# Perturbed expectation values to second order

## Conventions and result

Let $H_0$ be a self-adjoint Hamiltonian with a normalised, non-degenerate eigenstate $|0\rangle$ of energy $E_0$, and let the rest of its spectrum lie at a distance of at least $g>0$ from $E_0$. The perturbed Hamiltonian is $H=H_0+\lambda V$ with real $\lambda$. The observable is $A$. Both $V$ and $A$ are bounded Hermitian operators that do not depend on $\lambda$. Matrix elements in the unperturbed state are written $A_{00}=\langle0|A|0\rangle$ and $V_{00}=\langle0|V|0\rangle$.

The projector onto the complement of $|0\rangle$ is $Q=1-|0\rangle\langle0|$. The reduced resolvent $R$ is the inverse of $E_0-H_0$ on that complement, and $R|0\rangle=0$. Hence

$$R(E_0-H_0)=Q,\qquad R=R^\dagger=QRQ .$$

For a discrete spectrum with eigenstates $|\phi_k\rangle$ and energies $E_k$ this is

$$R=\sum_{k\neq0}\frac{|\phi_k\rangle\langle\phi_k|}{E_0-E_k},$$

so that $R$ is negative on the complement when $|0\rangle$ is the ground state.

The perturbed eigenstate that grows out of $|0\rangle$ is written in intermediate normalisation, $\langle0|\psi\rangle=1$:

$$|\psi\rangle=|0\rangle+\lambda|1\rangle+\lambda^2|2\rangle+O(\lambda^3),\qquad \langle0|1\rangle=\langle0|2\rangle=0 .$$

Here $|1\rangle$ and $|2\rangle$ are corrections to the state, not excited levels, and they are not normalised. The result to be derived is

$$\boxed{\;\langle A\rangle=A_{00}+2\lambda\,\mathrm{Re}\langle0|ARV|0\rangle+\lambda^2\Big[2\,\mathrm{Re}\langle0|A|2\rangle+\langle1|A|1\rangle-A_{00}\langle1|1\rangle\Big]+O(\lambda^3)\;}$$

with

$$|1\rangle=RV|0\rangle,\qquad |2\rangle=R(V-V_{00})RV|0\rangle .$$

The same quantity is $\partial E/\partial\mu$ at $\mu=0$, where $E(\lambda,\mu)$ is the eigenvalue of $H_0+\lambda V+\mu A$ that starts from $E_0$.

**Why the power series exist.** Set $W=\lambda V+\mu A$ and draw a circle of radius $g/2$ about $E_0$ in the complex energy plane. On it the resolvent of $H_0$ has norm at most $2/g$. If $\|W\|<g/2$, the geometric series

$$(z-H_0-W)^{-1}=\sum_{n\ge0}(z-H_0)^{-1}\big[W(z-H_0)^{-1}\big]^n$$

converges uniformly on the circle. Its contour integral, divided by $2\pi i$, is the projector $P$ onto the perturbed eigenstate, and $P$ keeps rank one by continuity. Near the origin $\langle0|P|0\rangle$ is close to 1, so $|\psi\rangle=P|0\rangle/\langle0|P|0\rangle$ and $E=E_0+\langle0|W|\psi\rangle$ are power series in $\lambda$ and $\mu$. The derivations below find their coefficients.

## First derivation: expansion of the state

In this route $\mu=0$. Insert the series for $|\psi\rangle$ and $E=E_0+\lambda E^{(1)}+\lambda^2E^{(2)}+\dots$ into $(H_0+\lambda V)|\psi\rangle=E|\psi\rangle$ and collect powers of $\lambda$.

**First order.** The terms linear in $\lambda$ give

$$(E_0-H_0)|1\rangle=(V-E^{(1)})|0\rangle .$$

The product with $\langle0|$ makes the left side vanish, so $E^{(1)}=V_{00}$. Acting with $R$ gives $Q|1\rangle=RV|0\rangle$, because $R|0\rangle=0$. Since $\langle0|1\rangle=0$, $Q|1\rangle=|1\rangle$ and

$$|1\rangle=RV|0\rangle .$$

**Second order.** The quadratic terms give

$$(E_0-H_0)|2\rangle=(V-V_{00})|1\rangle-E^{(2)}|0\rangle .$$

Acting with $R$ removes the last term and leaves

$$|2\rangle=R(V-V_{00})|1\rangle=R(V-V_{00})RV|0\rangle .$$

**Numerator.** The expectation value is the quotient $\langle\psi|A|\psi\rangle/\langle\psi|\psi\rangle$. Its numerator is

$$\begin{aligned}\langle\psi|A|\psi\rangle={}&A_{00}+\lambda\big(\langle0|A|1\rangle+\langle1|A|0\rangle\big)\\&+\lambda^2\big(\langle0|A|2\rangle+\langle2|A|0\rangle+\langle1|A|1\rangle\big)+O(\lambda^3).\end{aligned}$$

Because $A$ is Hermitian, $\langle1|A|0\rangle$ is the complex conjugate of $\langle0|A|1\rangle$, and likewise for $|2\rangle$. Each pair is therefore twice a real part.

**Denominator.** Every correction is orthogonal to $|0\rangle$, so the norm has no linear term:

$$\langle\psi|\psi\rangle=1+\lambda^2\langle1|1\rangle+O(\lambda^3),\qquad \frac1{\langle\psi|\psi\rangle}=1-\lambda^2\langle1|1\rangle+O(\lambda^3).$$

**Quotient.** Multiplying the two series, the norm correction meets the zeroth-order numerator $A_{00}$ at order $\lambda^2$. Its products with the other terms of the numerator are of order $\lambda^3$ or higher. This yields

$$\langle A\rangle=A_{00}+2\lambda\,\mathrm{Re}\langle0|A|1\rangle+\lambda^2\big[2\,\mathrm{Re}\langle0|A|2\rangle+\langle1|A|1\rangle-A_{00}\langle1|1\rangle\big]+O(\lambda^3),$$

which is the stated result once $|1\rangle=RV|0\rangle$ is inserted in the linear term.

The subtraction passes a simple test. Replacing $A$ by $A+c$, with a real number $c$, must raise $\langle A\rangle$ by $c$. The zeroth-order term does so. In the bracket the first term is unchanged because $\langle0|2\rangle=0$, and the changes $c\langle1|1\rangle$ and $-c\langle1|1\rangle$ of the other two cancel.

## Second derivation: energy with a source term

This route does not expand the state. It adds the observable to the Hamiltonian as a source,

$$K(\mu)=H_0+\lambda V+\mu A,$$

finds a scalar equation for the eigenvalue $E(\lambda,\mu)$, and differentiates.

**The derivative is the expectation value.** At fixed $\lambda$ let $|\chi_\mu\rangle$ be the eigenstate of $K(\mu)$, continuous in $\mu$. Take the product of $K(\mu)|\chi_\mu\rangle=E(\lambda,\mu)|\chi_\mu\rangle$ with $\langle\chi_0|$ and use $\langle\chi_0|K(0)=E(\lambda,0)\langle\chi_0|$. Subtraction gives

$$\mu\,\langle\chi_0|A|\chi_\mu\rangle=\big[E(\lambda,\mu)-E(\lambda,0)\big]\langle\chi_0|\chi_\mu\rangle .$$

Divide by $\mu\langle\chi_0|\chi_\mu\rangle$ and let $\mu\to0$:

$$\left.\frac{\partial E}{\partial\mu}\right|_{\mu=0}=\frac{\langle\chi_0|A|\chi_0\rangle}{\langle\chi_0|\chi_0\rangle}=\langle A\rangle .$$

This is the Hellmann–Feynman theorem. The state $|\chi_0\rangle$ is the eigenstate of $H_0+\lambda V$, so $\langle A\rangle$ is the expectation value sought.

**A scalar equation for the energy.** Put $W=\lambda V+\mu A$ and split the eigenstate of $K(\mu)$ as $|0\rangle+|q\rangle$ with $\langle0|q\rangle=0$. The components of the eigenvalue equation along $|0\rangle$ and in the complement are

$$E=E_0+W_{00}+\langle0|W|q\rangle,\qquad (E-H_0-QWQ)|q\rangle=QW|0\rangle .$$

For small $W$ the operator in the second equation has an inverse $G$ on the complement, since $E_0-H_0$ has the bounded inverse $R$ there. Eliminating $|q\rangle$ gives

$$E=E_0+W_{00}+\langle0|WQGQW|0\rangle .$$

**Expansion to third degree.** Let $O_n$ denote terms of total degree $n$ or higher in $\lambda$ and $\mu$. With $\varepsilon=E-E_0$, the operator to be inverted is the sum of $E_0-H_0$ and $\varepsilon-QWQ$, and the latter is $O_1$. For invertible $X$ and $X+Y$,

$$(X+Y)^{-1}=X^{-1}-X^{-1}YX^{-1}+X^{-1}Y(X+Y)^{-1}YX^{-1}.$$

With $X=E_0-H_0$ and $Y=\varepsilon-QWQ$ this becomes

$$G=R+R(W-\varepsilon)R+O_2 .$$

The scalar equation shows that $\varepsilon=W_{00}+O_2$. Two further factors $W$ stand outside $G$, so

$$E=E_0+W_{00}+\langle0|WRW|0\rangle+\langle0|WR(W-W_{00})RW|0\rangle+O_4 .$$

**Terms linear in the source.** Insert $W=\lambda V+\mu A$ and keep the terms with one factor $\mu$.

- The first-degree term contributes $\mu A_{00}$.
- The second-degree term contributes $\mu\lambda\langle0|(ARV+VRA)|0\rangle=2\mu\lambda\,\mathrm{Re}\langle0|ARV|0\rangle$.
- In the third-degree term, $A$ can take the left, the right or the middle place. The contribution is $\mu\lambda^2$ times

$$\langle0|AR(V-V_{00})RV|0\rangle+\langle0|VR(V-V_{00})RA|0\rangle+\langle0|VR(A-A_{00})RV|0\rangle .$$

The first two expressions are complex conjugates. Now name the vectors $|1\rangle=RV|0\rangle$ and $|2\rangle=R(V-V_{00})RV|0\rangle$. The sum is

$$2\,\mathrm{Re}\langle0|A|2\rangle+\langle1|A|1\rangle-A_{00}\langle1|1\rangle .$$

A term of $O_4$ that is linear in $\mu$ carries at least $\lambda^3$. Differentiating at $\mu=0$ thus reproduces the boxed result through order $\lambda^2$.

The term $-A_{00}\langle1|1\rangle$ has a different origin in the two routes. In the first it comes from the norm of the state. In the second it comes from the shift $\varepsilon$ of the energy inside the inverse operator.

**Two consequences.** With $|a\rangle=RA|0\rangle$, the second-order coefficient can be written

$$2\,\mathrm{Re}\langle a|(V-V_{00})|1\rangle+\langle1|(A-A_{00})|1\rangle .$$

Two first-order vectors therefore suffice, and $|2\rangle$ need not be computed.

Next suppose that a parity operator commutes with $H_0$ while $V$ and $A$ both change sign under it. The non-degenerate state $|0\rangle$ has definite parity, and $R$ commutes with parity. Then $V_{00}=A_{00}=0$, and each remaining second-order term contains three odd operators between states of equal parity. The zeroth- and second-order terms vanish.

## What each route assumes

Both routes use an isolated, non-degenerate level, bounded Hermitian $V$ and $A$, and a coupling small enough for the series to converge. They differ in what they ask beyond this.

| | Expansion of the state | Energy with a source |
|---|---|---|
| Object expanded | eigenstate through $\lambda^2$ | eigenvalue through total degree 3 |
| Small parameters | $\lambda$ | $\lambda$ and $\mu$ jointly |
| Normalisation | enters through the quotient | cancels in the scalar equation |
| Role of Hermitian $A$ | joins terms into real parts | also keeps $K(\mu)$ Hermitian |
| Link to $\langle A\rangle$ | definition of the mean value | Hellmann–Feynman theorem |

The first route needs no Hamiltonian that contains $A$. If a bounded $A$ is not Hermitian, its steps still hold, provided that $2\,\mathrm{Re}\langle0|A|n\rangle$ is replaced by $\langle0|A|n\rangle+\langle n|A|0\rangle$ for $n=1,2$.

The second route needs the eigenvalue equation at $\mu=0$ and at neighbouring values of $\mu$. To see what this premise does, replace the eigenstate by a normalised trial state $|\varphi_\mu\rangle$ in a space of finite dimension, differentiable in $\mu$, with $E_\varphi=\langle\varphi_\mu|K(\mu)|\varphi_\mu\rangle$. Since $\mathrm{Re}\langle\partial_\mu\varphi|\varphi\rangle=0$,

$$\frac{dE_\varphi}{d\mu}=\langle\varphi|A|\varphi\rangle+2\,\mathrm{Re}\langle\partial_\mu\varphi|(K-E_\varphi)|\varphi\rangle .$$

The last term vanishes for an eigenstate. For a trial state, the energy derivative equals the mean value if and only if this term is zero.

## Induced dipole of an electron in coupled quantum wells

Consider a model of one electron in two coupled semiconductor quantum wells. The basis states are localised at $x=+d/2$ and $x=-d/2$, in this order. Their energies differ by $\delta>0$, with the right well higher, and the tunnel coupling is $t>0$:

$$H_0=\begin{pmatrix}\delta/2&-t\\-t&-\delta/2\end{pmatrix},\qquad x=\frac d2\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

The electron has charge $-e$ with $e>0$. A uniform field $F$ along $+x$ adds the energy $eFx$. The dipole operator, with the origin midway between the wells, is $-ex$. Thus $\lambda=F$, $V=ex$ and $A=-ex$.

**Matrix elements.** Define $\Omega=\sqrt{\delta^2+4t^2}$, $\cos\theta=\delta/\Omega$ and $\sin\theta=2t/\Omega$. The ground and excited states are

$$|0\rangle=\begin{pmatrix}\sin(\theta/2)\\\cos(\theta/2)\end{pmatrix},\qquad |+\rangle=\begin{pmatrix}\cos(\theta/2)\\-\sin(\theta/2)\end{pmatrix},$$

with energies $-\Omega/2$ and $+\Omega/2$. Hence $R=-|+\rangle\langle+|/\Omega$, and

$$x_{00}=-\frac d2\cos\theta,\qquad x_{++}=\frac d2\cos\theta,\qquad x_{0+}=\frac d2\sin\theta .$$

The corrections to the state follow as

$$|1\rangle=-\frac{ed\sin\theta}{2\Omega}|+\rangle,\qquad |2\rangle=\frac{(ed)^2\sin\theta\cos\theta}{2\Omega^2}|+\rangle .$$

**Dipole moment.** The linear coefficient is $2A_{0+}\langle+|1\rangle=(ed)^2\sin^2\theta/(2\Omega)$. In units of $(ed)^3\sin^2\theta\cos\theta/\Omega^2$, the three second-order terms are

$$2\,\mathrm{Re}\langle0|A|2\rangle\to-\frac12,\qquad \langle1|A|1\rangle\to-\frac18,\qquad -A_{00}\langle1|1\rangle\to-\frac18 .$$

Their sum is $-3/4$, so

$$p(F)=\frac{ed}{2}\cos\theta+\frac{(ed)^2\sin^2\theta}{2\Omega}F-\frac{3(ed)^3\sin^2\theta\cos\theta}{4\Omega^2}F^2+O(F^3).$$

Leaving out the normalisation term would lose one sixth of the second-order coefficient.

**Closed form.** The field replaces $\delta$ by $\delta+eFd$ in $H_0$. The ground-state energy and the dipole moment are therefore

$$E(F)=-\frac12\sqrt{(\delta+eFd)^2+4t^2},\qquad p(F)=-\frac{dE}{dF}=\frac{ed}{2}\,\frac{\delta+eFd}{\sqrt{(\delta+eFd)^2+4t^2}} .$$

The minus sign in front of the derivative follows from $A=-V$: the source $\mu$ acts as a decrease of $F$. Two differentiations at $F=0$ return the linear and quadratic coefficients above.

**Numbers.** Take an assumed well distance $d=$ 10 nm, an assumed energy difference $\delta=$ 20 meV and an assumed coupling $t=$ 10 meV. Then $\Omega=$ 28.3 meV. In a field of 2 × 10⁵ V/m the energy $eFd$ is 2.00 meV. The norm of the perturbation is $eFd/2$ and the gap is $\Omega$, so the convergence condition $\|W\|<g/2$ reads $eFd<\Omega$ and is met.

| Dipole moment of the model | Value in $e\,$nm |
|---|---|
| Zeroth order | 3.5355 |
| First order | 0.17678 |
| Second order, from the second-order state | −0.008839 |
| Second order, from the first-order state taken twice | −0.002210 |
| Second order, from normalisation | −0.002210 |
| Sum through first order | 3.7123 |
| Sum through second order | 3.6991 |
| Closed form | 3.6997 |

The quadratic term lowers the dipole moment for $\delta>0$, and here it brings the sum closer to the closed form. For $\delta=0$ the wells are mirror images, $\cos\theta=0$, and the zeroth- and second-order terms vanish as the parity argument requires.

The sums through first and second order are compared with the closed form of the dipole moment as functions of $eFd$, with $d=$ 10 nm, $\delta=$ 20 meV and $t=$ 10 meV held fixed. The first-order line lies above the closed form for both signs of the field, and the quadratic term brings the sum closer to it. At large positive $eFd$ the second-order sum turns downwards, while the closed form keeps rising.

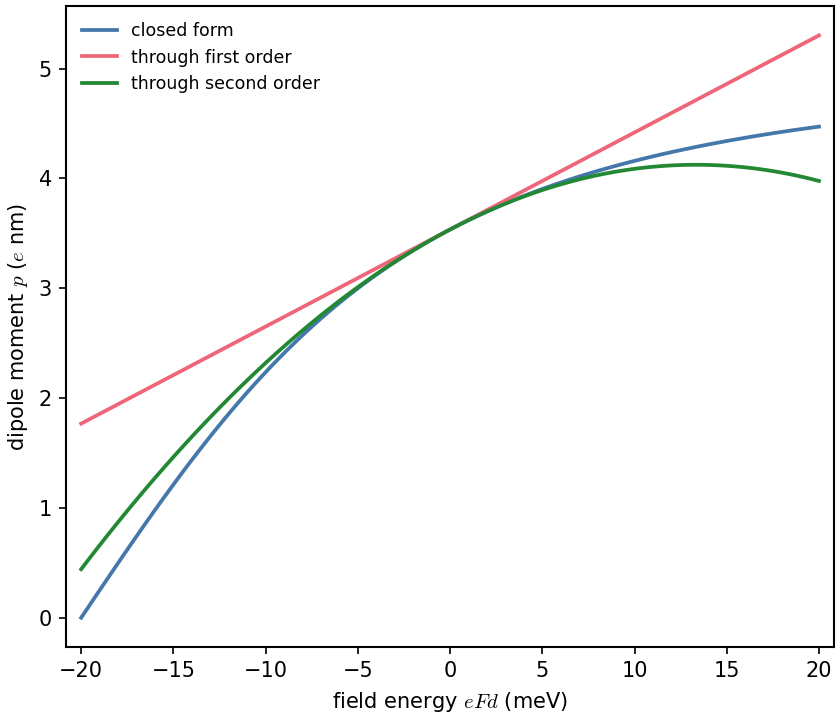

